# The van der Pauw theorem by two routes

## The sheet and the statement

I take a piece of a Si wafer with a boron-implanted layer at its surface, and I treat the layer as a model conductor with four premises.

1. The layer is ohmic and isotropic, the current is steady, and there is no magnetic field.
2. The conductivity $\sigma(\zeta)$ may vary with the depth $\zeta$ but does not vary along the surface. No current crosses the top face or passes into the substrate, which I take to be n-type and isolated by the junction.
3. Seen from above, the layer fills a bounded, simply connected region $\Omega$. Its rim is a simple closed curve made of finitely many analytic arcs, straight or curved, that meet at nonzero angles.
4. Four distinct contacts $A,B,C,D$ lie on the rim in this order, counterclockwise. Each is a point in plan view and reaches through the depth of the layer. The rest of the rim is insulating, and a contact used to read a voltage draws no current.

A potential $u(x,y)$ that is independent of depth meets the conditions on the top and bottom faces, and it turns $\nabla\cdot(\sigma\nabla u)=0$ into the Laplace equation in the plane. Integrating Ohm's law over the depth gives the current per unit width $\mathbf K$ and defines the sheet resistance $R_s$:

$$\mathbf K=-\frac{\nabla u}{R_s},\qquad \frac1{R_s}=\int\sigma(\zeta)\,d\zeta,\qquad \nabla^2u=0. \tag{1}$$

I write $u_{PQ}$ for the potential when a current $I>0$ enters at contact $P$ and leaves at contact $Q$. It is harmonic in $\Omega$ and continuous up to the rim except at $P$ and $Q$. Its normal derivative vanishes on the smooth parts of the rim away from these two points. A small arc around $P$ carries the current $I$ into the sheet, and a small arc around $Q$ carries it out. Finally, I require $u_{PQ}$ to be bounded below near $P$ and bounded above near $Q$. This last condition is my definition of a point source and a point sink; each route will show that it excludes dipoles and higher singularities at the contacts.

My sign convention for a four-terminal resistance is

$$R_{PQ,ST}=\frac{u_{PQ}(T)-u_{PQ}(S)}{I}. \tag{2}$$

With the abbreviations $R_1=R_{AB,CD}$ and $R_2=R_{BC,DA}$, the statement to be proved is

$$e^{-\pi R_1/R_s}+e^{-\pi R_2/R_s}=1. \tag{3}$$

## Route 1: a Green's function and a conformal map

The plan is to solve the problem explicitly on a half-plane and then to show that the resistances do not change when the half-plane is mapped onto the sample.

### The half-plane

Let the sheet fill the upper half of the plane of $w=\xi+i\eta$, with contacts at the real points $a<b<c<d$. A source at $w'$ and an image of the same sign at the mirror point $\bar w'$ give the Neumann Green's function

$$G(w,w')=-\frac1{2\pi}\left(\ln|w-w'|+\ln|w-\bar w'|\right).$$

It satisfies $-\nabla^2G=\delta(w-w')$ in the half-plane. It is even in $\eta$, so its normal derivative vanishes on the real axis. When the source moves to the rim point $a$, it merges with its image, and $G$ becomes $-\pi^{-1}\ln|w-a|$.

The potential of a current $I$ entering there is $IR_sG$. By (1), the radial current density at distance $r$ is $I/(\pi r)$, and a semicircle of length $\pi r$ carries the whole current $I$, as required. Adding a sink at $b$ gives

$$v_{AB}(w)=\frac{IR_s}{\pi}\ln\frac{|w-b|}{|w-a|}, \tag{4}$$

which tends to zero at infinity. I use the letter $v$ for potentials on the half-plane and keep $u$ for the sample.

### Uniqueness on the half-plane

Let $v$ be any solution with the same source and sink that is bounded at infinity. To allow for the images of corners later, I let the Neumann condition be unspecified at finitely many further points of the axis, near which $v$ is bounded. Even reflection across the axis extends $v$ to a function harmonic in the whole plane apart from these points, $a$ and $b$. The further points are removable singularities, because $v$ is bounded near them.

Bôcher's theorem says that a function harmonic and bounded below in a punctured disc is the sum of a function harmonic in the full disc and a non-negative multiple of $-\ln r$. It applies to $v$ at $a$ and to $-v$ at $b$, and the prescribed current fixes both multiples at $IR_s/\pi$. The difference $v-v_{AB}$ is therefore harmonic and bounded in the whole plane. By Liouville's theorem it is a constant, which drops out of (2).

### The two resistances

Evaluating (4) at $d$ and at $c$ gives

$$R_1=\frac{R_s}{\pi}\ln\frac{(c-a)(d-b)}{(c-b)(d-a)}. \tag{5}$$

For the second measurement the source is at $b$ and the sink at $c$, so $v_{BC}=(IR_s/\pi)\ln(|w-c|/|w-b|)$. Its value at $a$ minus its value at $d$ gives

$$R_2=\frac{R_s}{\pi}\ln\frac{(c-a)(d-b)}{(b-a)(d-c)}. \tag{6}$$

The order of the contacts makes every bracket positive, which is how I removed the absolute values. The two exponentials in (3) are now fractions with the common denominator $(c-a)(d-b)$. Their numerators add up to

$$(c-b)(d-a)+(b-a)(d-c)=cd-bc-ad+ab=(c-a)(d-b). \tag{7}$$

This proves (3) for the half-plane, for any positions of the four contacts in the stated order.

### Transfer to the sample

Put $z=x+iy$. By the Riemann mapping theorem, the bounded, simply connected region $\Omega$ has a one-to-one holomorphic map $w=\Phi(z)$ onto the upper half-plane. Since the rim is a simple closed curve, Carathéodory's theorem extends $\Phi$ continuously and one-to-one to the rim, whose image is the real axis together with the point at infinity. Composing with a real Möbius transformation that preserves the half-plane, I send a smooth point of the arc from $D$ to $A$ to infinity. The map preserves orientation, so the images of the contacts satisfy $a<b<c<d$. By the Schwarz reflection principle, $\Phi$ continues holomorphically, with nonzero derivative, across the other smooth points of the rim.

Now I set $u(z)=v(\Phi(z))$ and check the conditions one by one. The Cauchy–Riemann equations give

$$\nabla_z^2u=|\Phi'(z)|^2\,\nabla_w^2v,$$

so $u$ is harmonic where $v$ is. The map preserves angles and stretches all directions at a point by the same factor $|\Phi'|$. For a curve with normal $\nu$ and length element $d\ell$, this means

$$\frac{\partial u}{\partial\nu_z}=|\Phi'|\frac{\partial v}{\partial\nu_w},\qquad d\ell_z=\frac{d\ell_w}{|\Phi'|},\qquad \frac{\partial u}{\partial\nu_z}\,d\ell_z=\frac{\partial v}{\partial\nu_w}\,d\ell_w. \tag{8}$$

With the same $R_s$ in both planes, a curve and its image thus carry the same current. An insulating arc stays insulating, and a small arc around a current contact still carries $I$. The one-sided bounds at the contacts are statements about values of the potential, and values are unchanged by the map.

Hence $v_{AB}\circ\Phi$ solves the problem on $\Omega$. Conversely, any solution on $\Omega$ is carried by the inverse map to a solution on the half-plane, where I have shown uniqueness up to a constant. The same holds for $v_{BC}$. Currents and contact voltages agree in the two planes, so $R_1$ and $R_2$ of the sample are given by (5) and (6), and (7) proves (3) on $\Omega$.

## Route 2: the stream function and the maximum principle

Here I stay on the sample and use no Green's function and no map of $\Omega$ onto a standard region. The plan is to build one holomorphic function from each measurement and to show that the two functions add up to one. For this route I take the rim to be a polygon, as for a piece with straight cleaved edges, and I take the existence of the potentials as a premise. I work with the dimensionless potential

$$U=\frac{\pi u}{IR_s}.$$

### The potential near a point of the rim

Near any rim point the sheet is a wedge of interior angle $\theta$, with $\theta=\pi$ on a straight edge. I use polar coordinates $(r,\varphi)$ about the point, with $\varphi=0$ on the edge that leaves it in the counterclockwise direction and $\varphi=\theta$ on the edge that arrives.

Both edges are insulating, so I expand $U$ in the functions $\cos(n\pi\varphi/\theta)$ with $n=0,1,2,\dots$ The Laplace equation requires the coefficients $U_n(r)$ to obey

$$r\frac{d}{dr}\left(r\frac{dU_n}{dr}\right)=\left(\frac{n\pi}{\theta}\right)^2U_n.$$

The solutions are $1$ and $\ln r$ for $n=0$, and $r^{\pm n\pi/\theta}$ for $n\ge1$.

At a source, $U+M\ge0$ for some constant $M$. Since a cosine is at most one in magnitude, the integral for a Fourier coefficient gives $|U_n(r)|\le2\,[U_0(r)+M]$. The right side grows no faster than $\ln(1/r)$ as $r\to0$, which excludes every negative power. At a sink the same argument applies to $-U$. At any other rim point $U$ is bounded, which excludes the logarithm as well.

The terms with $n\ge1$ carry no net current through an arc around the point. The term $u=-(IR_s/\theta)\ln r$ has the radial current density $I/(\theta r)$ and carries $I$ through the arc of length $\theta r$. In terms of the local variable $t=r^{\pi/\theta}e^{i\pi\varphi/\theta}$, which is holomorphic in the wedge, I therefore have

$$U=\operatorname{Re}\Big(-s\ln t+\sum_{n\ge0}\gamma_nt^n\Big). \tag{9}$$

The coefficients $\gamma_n$ are real, and $s$ is $+1$ at a source, $-1$ at a sink and $0$ elsewhere. The variable $t$ is positive on the leaving edge and negative on the arriving edge.

### The stream function

Because $\Omega$ is simply connected, $U$ has a single-valued harmonic conjugate $\chi$, the stream function, and $W=U+i\chi$ is holomorphic. By (9), near each rim point

$$W=-s\ln t+\sum_{n\ge0}\gamma_nt^n+i\chi_0, \tag{10}$$

with a real constant $\chi_0$. The power series is real on both edges. On the leaving edge $\arg t=0$, so $\chi=\chi_0$; on the arriving edge $\arg t=\pi$, so $\chi=\chi_0-s\pi$.

Going counterclockwise around the rim, I thus find that $\chi$ is constant except at the current contacts. It rises by $\pi$ at the source and falls by $\pi$ at the sink. If I choose $\chi=0$ on one of the two arcs between these contacts, $e^{-W}$ is positive on that arc and negative on the other. The factor $\pi/(IR_s)$ in the definition of $U$ is what makes $e^{-W}$ real on both arcs.

Exponentiating (10) gives the local form

$$e^{-W}=e^{-i\chi_0}\,t^{\,s}\exp\Big(-\sum_{n\ge0}\gamma_nt^n\Big). \tag{11}$$

So $e^{-W}$ vanishes at the source, has a simple pole in $t$ at the sink, and is continuous up to the rim everywhere else.

### One function for each measurement

For the first measurement I let the current enter at $A$ and leave at $B$. I fix the additive complex constant in the corresponding function $W_1$ by $W_1(C)=0$, and I define $f=e^{-W_1}$. The stream function is then $0$ on the arc from $B$ through $C$ and $D$ to $A$, and $\pi$ on the arc from $A$ to $B$. Since $C$ and $D$ lie on the same arc, $W_1(D)$ is real, and by (2) it equals $\pi R_1/R_s$. Hence

$$f(A)=0,\qquad f(C)=1,\qquad f(D)=e^{-\pi R_1/R_s}. \tag{12}$$

For the second measurement I reverse the current, so that it enters at $C$ and leaves at $B$. The potential is $u_{CB}=-u_{BC}$, and the two measurements now share their sink. I fix $W_2(A)=0$ and define $g=e^{-W_2}$. The stream function is $0$ on the arc from $C$ through $D$ and $A$ to $B$, and $-\pi$ on the arc from $B$ to $C$. Also $u_{CB}(D)-u_{CB}(A)=u_{BC}(A)-u_{BC}(D)=IR_2$. Hence

$$g(C)=0,\qquad g(A)=1,\qquad g(D)=e^{-\pi R_2/R_s}. \tag{13}$$

### Cancelling the pole

Both functions are holomorphic in $\Omega$, real on the rim, and singular at the single point $B$. On the edge leaving $B$, the constant $\chi_0$ is $0$ for $f$ and $-\pi$ for $g$. With the same local variable $t$ for both, (11) gives

$$f=\frac{\alpha}{t}+\alpha_0+O(t),\qquad g=-\frac{\beta}{t}+\beta_0+O(t),$$

where $\alpha$ and $\beta$ are positive and $\alpha_0$ and $\beta_0$ are real. I put $\lambda=\alpha/\beta$ and form

$$h=f+\lambda g.$$

The poles cancel, so $h$ is continuous on the whole closed region, including $B$. Since $\lambda$ is real, $h$ is real on the whole rim. Its imaginary part is then harmonic in $\Omega$, continuous up to the rim and zero there. By the maximum principle, $\operatorname{Im}h$ vanishes throughout $\Omega$, and the Cauchy–Riemann equations make $h$ a constant.

I can read off the constant at two contacts. By (12) and (13), $h(C)=1$ and $h(A)=\lambda$. Therefore $\lambda=1$, and

$$f(z)+g(z)=1 \tag{14}$$

at every point of the sheet and its rim other than $B$. At $z=D$, equations (12) and (13) turn this into (3).

## Solving for the sheet resistance

Both terms in (3) are positive and their sum is one, so each is less than one, and $R_1$ and $R_2$ are positive. For given positive $R_1$ and $R_2$, the left side of (3) rises strictly from $0$ to $2$ as $R_s$ goes from zero to infinity. The two readings therefore determine one value of $R_s$.

I call the sample symmetric if it has a mirror line through $B$ and $D$ that exchanges $A$ and $C$, or if a quarter turn maps it onto itself and takes each contact to the next. The mirror gives $R_{AB,CD}=R_{CB,AD}$, which equals $R_{BC,DA}$ because reversing both pairs changes the sign twice. The quarter turn gives $R_{AB,CD}=R_{BC,DA}$ directly. In either case $R_1=R_2=R$, each exponential equals $1/2$, and

$$R_s=\frac{\pi R}{\ln2}. \tag{15}$$

The numerical factor $\pi/\ln 2$ is 4.532.

For unequal readings I take the mean $\bar R=(R_1+R_2)/2$ and factor $e^{-\pi\bar R/R_s}$ out of (3). The logarithm of the result is

$$\frac{\pi\bar R}{R_s}=\ln2+\ln\cosh\frac{\pi(R_1-R_2)}{2R_s}. \tag{16}$$

The last term is positive when $R_1\ne R_2$, so inserting $\bar R$ into (15) then overestimates $R_s$.

## A rectangular piece as a check

I want values of $R_1$ and $R_2$ that come from neither route, and separation of variables supplies them for the rectangle $0<x<L$, $0<y<H$. I put the contacts at the corners: $A=(0,H)$, $B=(0,0)$, $C=(L,0)$ and $D=(L,H)$. For the first measurement I let the source and the sink approach their corners along the edge $x=0$. The current density through that edge has the cosine series

$$K_x(0,y)=-\frac{4I}{H}\sum_{n\ \mathrm{odd}}\cos\frac{n\pi y}{H}.$$

The harmonic function with this inflow and with the other three edges insulating is

$$u_{AB}=-\frac{4IR_s}{\pi}\sum_{n\ \mathrm{odd}}\frac{\cosh[n\pi(L-x)/H]\,\cos(n\pi y/H)}{n\sinh(n\pi L/H)}.$$

Exchanging $x$ with $y$ and $L$ with $H$ gives $u_{CB}$. The contact voltages then yield

$$R_1=\frac{8R_s}{\pi}\sum_{n\ \mathrm{odd}}\frac1{n\sinh(n\pi L/H)},\qquad R_2=\frac{8R_s}{\pi}\sum_{n\ \mathrm{odd}}\frac1{n\sinh(n\pi H/L)}. \tag{17}$$

I sum twenty terms of each series. For a square, (17) gives $R/R_s$ = 0.220636, and (15) requires $\ln2/\pi$ = 0.220636.

For the boron layer I assume a sheet density of mobile holes $N_s$ = 10¹⁵ cm⁻² and a depth-independent mobility $\mu$ = 50 cm²/(V s). Both are parameters of the model, and the resistances that follow are the model's. With the elementary charge $q$, equation (1) gives $R_s=1/(q\mu N_s)$ = 124.8 Ω.

I take $L$ = 15 mm, $H$ = 10 mm and $I$ = 1 mA. Equation (17) gives these readings:

| Measurement | Voltage (mV) | Resistance $R_i$ (Ω) | $e^{-\pi R_i/R_s}$ |
|---|---|---|---|
| $AB,CD$ | 5.712 | 5.712 | 0.86611 |
| $BC,DA$ | 79.89 | 79.89 | 0.13389 |

The last column adds up to 1.00000. Solving (3) with these two resistances returns $R_s$ = 124.8 Ω. Inserting their mean into (15) gives the larger value 194.0 Ω, as (16) requires.

The check of (3) against the series (17) extends to other rectangles, so I plot the two exponentials and their sum against the aspect ratio $L/H$, with the contacts kept at the corners. As $L/H$ grows, the first term rises from nearly zero to nearly one and the second falls, while their sum stays at one. The two terms cross at $1/2$ for the square, and the vertical line marks the tabulated piece with $L/H$ = 1.5.

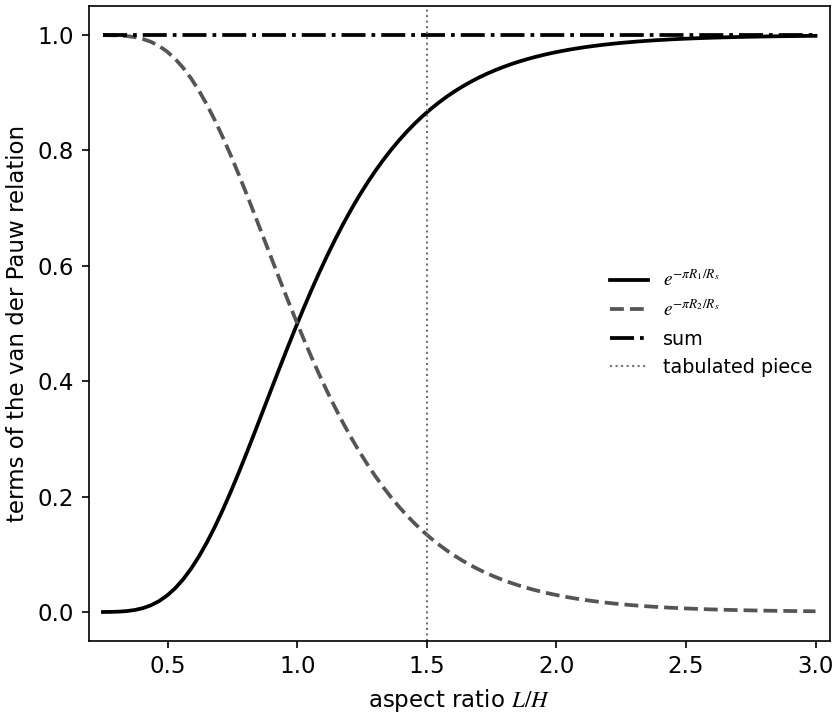

The rectangle also lets me check (14) away from the rim. The holomorphic functions that have the required real parts and satisfy $W_1(C)=W_2(A)=0$ are

$$W_1=-4\sum_{n\ \mathrm{odd}}\frac{\cosh[n\pi(L-z)/H]-1}{n\sinh(n\pi L/H)},\qquad W_2=-4\sum_{n\ \mathrm{odd}}\frac{\cosh[n\pi(H+iz)/L]-1}{n\sinh(n\pi H/L)}.$$

At $x=2L/3$, $y=3H/4$ they give $f$ = 0.81369 − 0.09566 $i$ and $g$ = 0.18631 + 0.09566 $i$. The real parts add up to one and the imaginary parts cancel.

## What each route assumes

**Both routes** use premises 1 to 4. Isotropy and lateral uniformity give the Laplace equation with a single constant $R_s$, and the depth profile enters through the integral in (1) and nowhere else. Point contacts with one-sided bounds give the logarithmic singularities. The insulating rim gives the even reflection in route 1 and the piecewise constant stream function in route 2.

**Route 1** rests on the Riemann mapping theorem, on Carathéodory's extension to the rim and on Schwarz reflection, with the theorems of Bôcher and Liouville for uniqueness. It admits curved arcs, and it constructs the potential, so existence is one of its results. Simple connectivity is needed for the map $\Phi$ to exist. The order of the contacts fixes the signs of the brackets in (5) and (6). These two equations also show that the shape and the contact positions enter both resistances through one number, the cross-ratio $(c-b)(d-a)/[(c-a)(d-b)]$.

**Route 2** assumes that the potentials exist and that the rim is a polygon; the polygon enters through the wedge expansion (9). Its global tools are the harmonic conjugate and the maximum principle. It needs no separate uniqueness proof, since the argument applies to any pair of solutions. The order of the contacts puts $D$ on the arc where $f$ and $g$ are both positive. Simple connectivity supplies the conjugate and makes the rim a single curve, along which I can follow $\chi$ from one contact to the next. The result (14) holds throughout the sheet. On the half-plane, (4) and its counterpart for the second measurement give

$$f=\frac{(w-a)(c-b)}{(w-b)(c-a)},\qquad g=\frac{(w-c)(b-a)}{(w-b)(c-a)},$$

so the identity (7) of route 1 is the case $w=d$ of (14).

**Simple connectivity cannot be dropped.** With an insulating hole, route 1 has no map onto the half-plane. In route 2 the stream function is still single-valued, because no net current leaves the hole, and it is constant on the hole's edge. Nothing in the argument makes that constant a multiple of $\pi$, so $\operatorname{Im}h$ is no longer known to vanish on the whole boundary.

An annulus gives a counterexample. I take the outer radius as the unit of length, an insulating hole of radius $\rho$, and contacts on the outer rim at the polar angles $0$, $\pi/2$, $\pi$ and $3\pi/2$. The radial functions $r^n+\rho^{2n}r^{-n}$ have zero slope at $r=\rho$. Matching their slopes at $r=1$ to the Fourier series of the source and the sink gives

$$u_{AB}(1,\varphi)=\frac{IR_s}{\pi}\sum_{n\ge1}\frac1n\,\frac{1+\rho^{2n}}{1-\rho^{2n}}\left[\cos n\varphi-\cos n\left(\varphi-\frac\pi2\right)\right].$$

The quarter-turn symmetry makes $R_1=R_2=R$. I take the difference between $D$ and $C$ and split off the part that is independent of $\rho$, which is $2\sum_{n\ge1}[\cos(n\pi/2)-(-1)^n]/n=\ln2$. This leaves

$$\frac{\pi R}{R_s}=\ln2+4\sum_{n\ge1}\frac{\cos(n\pi/2)-(-1)^n}{n}\,\frac{\rho^{2n}}{1-\rho^{2n}}.$$

At $\rho=0$ this is (15) for a disc. At $\rho$ = 0.3 the left side of (3) is 0.695, which is less than one, and (15) returns 1.53 times the sheet resistance of the layer.